# Hydrogen pressure over a palladium gate film when neighbouring H atoms attract

## Question

The palladium gate of a sensor chip is in equilibrium with hydrogen gas at 500 K. A fraction $y=$ 0.2 of its interstitial sites is filled, and I want the gas pressure that belongs to this filling. My model is this:

- The metal is fcc, and hydrogen is assumed to sit on the octahedral sites. These form an fcc lattice themselves, so each site has $Z=$ 12 nearest neighbour sites.
- Two H atoms on neighbouring sites contribute an assumed pair energy $w=$ −15 meV. The negative sign means attraction. There are no other interactions.
- For very small $y$ the activity is $a=Ky$, with an assumed $K=$ 10 at this temperature.
- The gas is ideal H₂, and $a=\sqrt{p/p^\circ}$ with $p^\circ=$ 100 kPa.
- Neither $w$ nor the energy of a single H atom on a site depends on $y$. All sites are treated as interior sites.

With no interaction I use $a=Ky/(1-y)$ and get 625 kPa. If I give each H atom $Zy$ hydrogen neighbours, and so add $Zwy$ to its chemical potential, I get 118 kPa. But atoms that attract should be neighbours more often than random filling says.

1. What are the activity and the pressure when this pairing is included?
2. Can the film split into hydrogen-poor and hydrogen-rich regions at 500 K?
3. By what fraction does $y$ grow if the pressure rises by 1 percent?

## Answer

In the quasichemical approximation your model gives $a=$ 1.01 and $p=$ 102 kPa. The film stays uniform at 500 K, and $y$ grows by 1.21 percent of its value. The derivation treats the occupation of neighbour pairs as a variable of its own.

### Count pairs as well as atoms

Pick a nearest-neighbour pair of sites at random. Let $x$ be the probability that the first site is filled and the second empty. The reverse case has the same probability $x$. Since each site is filled with probability $y$, the other two cases have

$$p_{11}=y-x,\qquad p_{00}=1-y-x .$$

There are $Z/2$ pairs per site, so the interaction energy per site is $(Z/2)\,w\,p_{11}$.

For the entropy, first treat the pairs as independent. This gives $-(Z/2)k_B\sum p\ln p$ per site, where the sum runs over the four pair states. For random filling, $x=y(1-y)$, that expression equals $Z$ times the ideal mixing entropy

$$s_1=-k_B\,[\,y\ln y+(1-y)\ln(1-y)\,].$$

The correct value for random filling is $s_1$, so we subtract $(Z-1)s_1$. The quasichemical approximation keeps this same correction when the filling is not random. The free energy per site is then

$$f=\varepsilon y+\frac Z2\,w\,p_{11}+\frac Z2\,k_BT\,\bigl[p_{11}\ln p_{11}+p_{00}\ln p_{00}+2x\ln x\bigr]+(Z-1)\,T s_1 .$$

Here $\varepsilon$ is the free energy of a single H atom on its site, including its vibration.

### Find the number of mixed pairs

At fixed $y$, equilibrium minimises $f$ with respect to $x$. Setting $\partial f/\partial x=0$ gives

$$\frac{p_{11}\,p_{00}}{x^2}=\lambda,\qquad \lambda=e^{-w/k_BT}.$$

The second derivative is $(Z/2)k_BT\,(1/p_{11}+1/p_{00}+2/x)>0$, so this is a minimum. The condition has the form of a mass-action law for pairs, which explains the name "quasichemical". Written out, it is a quadratic equation:

$$(1-\lambda)x^2-x+y(1-y)=0 .$$

The root for which all pair probabilities are positive is

$$x=\frac{2y(1-y)}{1+d},\qquad d=\sqrt{1-4y(1-y)(1-\lambda)} .$$

### From the free energy to the activity

The chemical potential is $\mu=df/dy$. Because $\partial f/\partial x=0$, we may hold $x$ fixed while differentiating:

$$\mu=\varepsilon+\frac Z2 w+k_BT\left[\frac Z2\ln\frac{p_{11}}{p_{00}}-(Z-1)\ln\frac{y}{1-y}\right].$$

Now insert $p_{11}=\lambda x^2/p_{00}$. The term with $\ln\lambda$ cancels $Zw/2$, which leaves

$$\mu=\varepsilon+k_BT\left[Z\ln\frac{x}{p_{00}}-(Z-1)\ln\frac{y}{1-y}\right],\qquad \frac{x}{p_{00}}=\frac{2y}{d+1-2y}.$$

Equilibrium with the gas requires $\mu=\tfrac12\mu_{\mathrm{H_2}}$, because one molecule supplies two atoms. For the ideal gas $\mu_{\mathrm{H_2}}=\mu^\circ+k_BT\ln(p/p^\circ)$ per molecule. Hence $a=\sqrt{p/p^\circ}=\exp[(\mu-\tfrac12\mu^\circ)/k_BT]$, and

$$\boxed{\,a=K\,\frac{y}{1-y}\left[\frac{2-2y}{d+1-2y}\right]^Z,\qquad K=e^{(\varepsilon-\mu^\circ/2)/k_BT}\,}$$

As $y\to0$, $d\to1$ and the bracket tends to 1. This gives $a=Ky$ to leading order, so $K$ is the constant in your data.

### 1. Activity and pressure

I print rounded values but carry the unrounded ones.

- Thermal energy: $k_BT=$ 43.1 meV.
- Pair factor: $\lambda=e^{-w/k_BT}=$ 1.4164.
- Square root: $d=$ 1.1254.
- Bracket: (1.6)/(1.1254 + 0.6) = 0.92732.
- Bracket to the power $Z$: 0.4044.
- Activity without interaction: $Ky/(1-y)=$ 2.50.

The product of the last two is

$$a=2.50\times 0.4044=1.011,$$

and the pressure is

$$p=p^\circ a^2=100\ \text{kPa}\times(1.011)^2=102\ \text{kPa}.$$

In energy units, the interaction changes the chemical potential by $k_BT\ln(\text{bracket}^Z)=$ −39.0 meV per H atom. Your random-neighbour estimate was $Zwy=$ −36.0 meV.

The pair probabilities confirm your suspicion. A filled site has on average $Zp_{11}/y=$ 2.97 filled neighbours, against $Zy=$ 2.40 for random filling. The chemical potential is lower than in your estimate, and so is the pressure.

### 2. Does the film split?

If $\mu$ rises with $y$ over the whole range $0<y<1$, then $f(y)$ is strictly convex. No common tangent can touch it at two compositions, so two phases cannot coexist. We therefore need the slope of $\ln a$.

Set $m=1-2y$. The pair probabilities give

$$\frac{p_{11}}{p_{00}}=\frac{y}{1-y}\,\frac{d-m}{d+m},$$

so the earlier expression for $\mu$ becomes

$$\ln a=\text{const}+\left(1-\frac Z2\right)\ln\frac{y}{1-y}+\frac Z2\ln\frac{d-m}{d+m}.$$

Two relations follow from the definition of $d$: $d^2-m^2=4\lambda y(1-y)$ and $d\,d'=2(\lambda-1)m$, where the prime means $d/dy$. With $m'=-2$, the last logarithm has the derivative

$$\frac{2(m\,d'-d\,m')}{d^2-m^2}=\frac{4\lambda/d}{4\lambda y(1-y)}=\frac{1}{d\,y(1-y)} .$$

Hence

$$y(1-y)\,\frac{d\ln a}{dy}=1-\frac Z2+\frac{Z}{2d}.$$

For attraction $\lambda>1$, so $d$ is largest at $y=1/2$, where $d=\sqrt\lambda$. The right-hand side is smallest there. It reaches zero when $\sqrt\lambda=Z/(Z-2)$, which defines the critical temperature

$$T_c=\frac{-w}{2k_B\ln[Z/(Z-2)]}=477\ \text{K}.$$

The film at 500 K is above $T_c$, so in this model it does not split at any filling. Below $T_c$ the slope is negative around $y=1/2$. There $f$ is not convex, and a common tangent joins a hydrogen-poor and a hydrogen-rich phase.

The quasichemical pressure rises with $y$ throughout the plotted range, though only slowly near $y=1/2$, whereas your random-neighbour estimate passes through a maximum and then a shallow minimum. Both curves show the gas pressure against the filling at 500 K, with $w=$ −15 meV, $Z=$ 12 and $K=$ 10 held fixed. At your filling, marked by the vertical line, the quasichemical curve is the lower one.

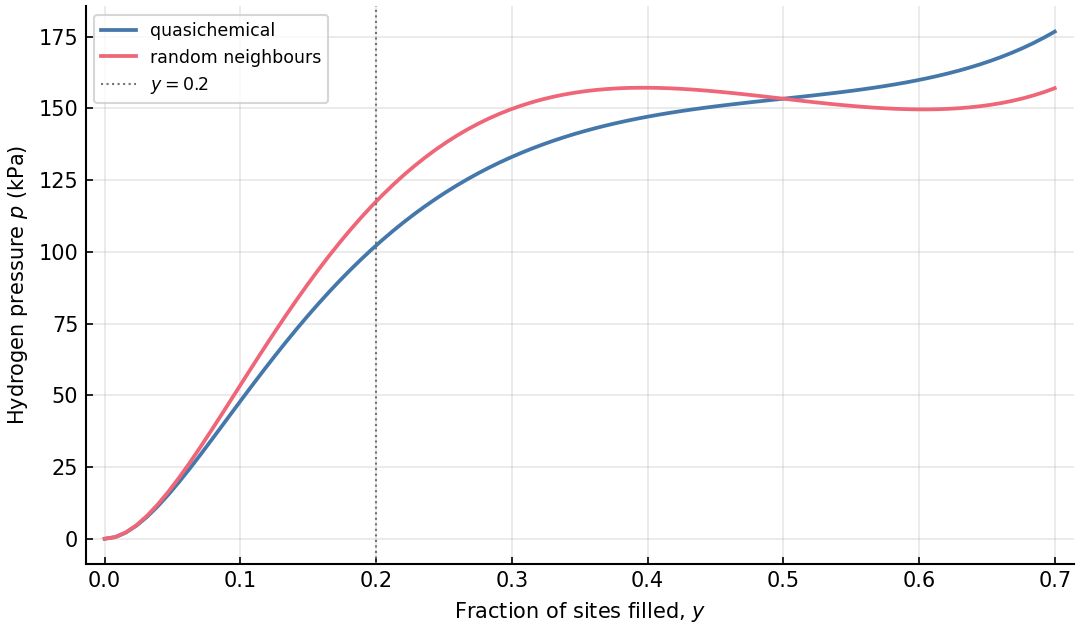

### 3. Response to a pressure change

The slope also answers your third question. Define

$$\Gamma=\frac{d\ln a}{d\ln y}=\frac{1}{1-y}\left(1-\frac Z2+\frac{Z}{2d}\right)=0.414.$$

Since $p\propto a^2$ at fixed temperature, small changes obey

$$\frac{\delta y}{y}=\frac{1}{2\Gamma}\,\frac{\delta p}{p}.$$

To first order, a pressure rise of 1 percent therefore increases $y$ by 1.21 percent of its value, that is, by $\delta y=$ 0.00241. Without interaction $d=1$ and $\Gamma=1/(1-y)$, which gives 0.400 percent. The attraction makes the filling 3.02 times as responsive at this composition.

### Check: weak interaction

For $|w|\ll k_BT$, expand to first order in $w/k_BT$. Then $\lambda-1\approx-w/k_BT$ and $d\approx1-2y(1-y)\,w/k_BT$, so

$$\ln a\approx\ln\frac{Ky}{1-y}+\frac{Zwy}{k_BT}.$$

This is your second estimate. It is the first-order form of the quasichemical result, and pairing enters at higher order.

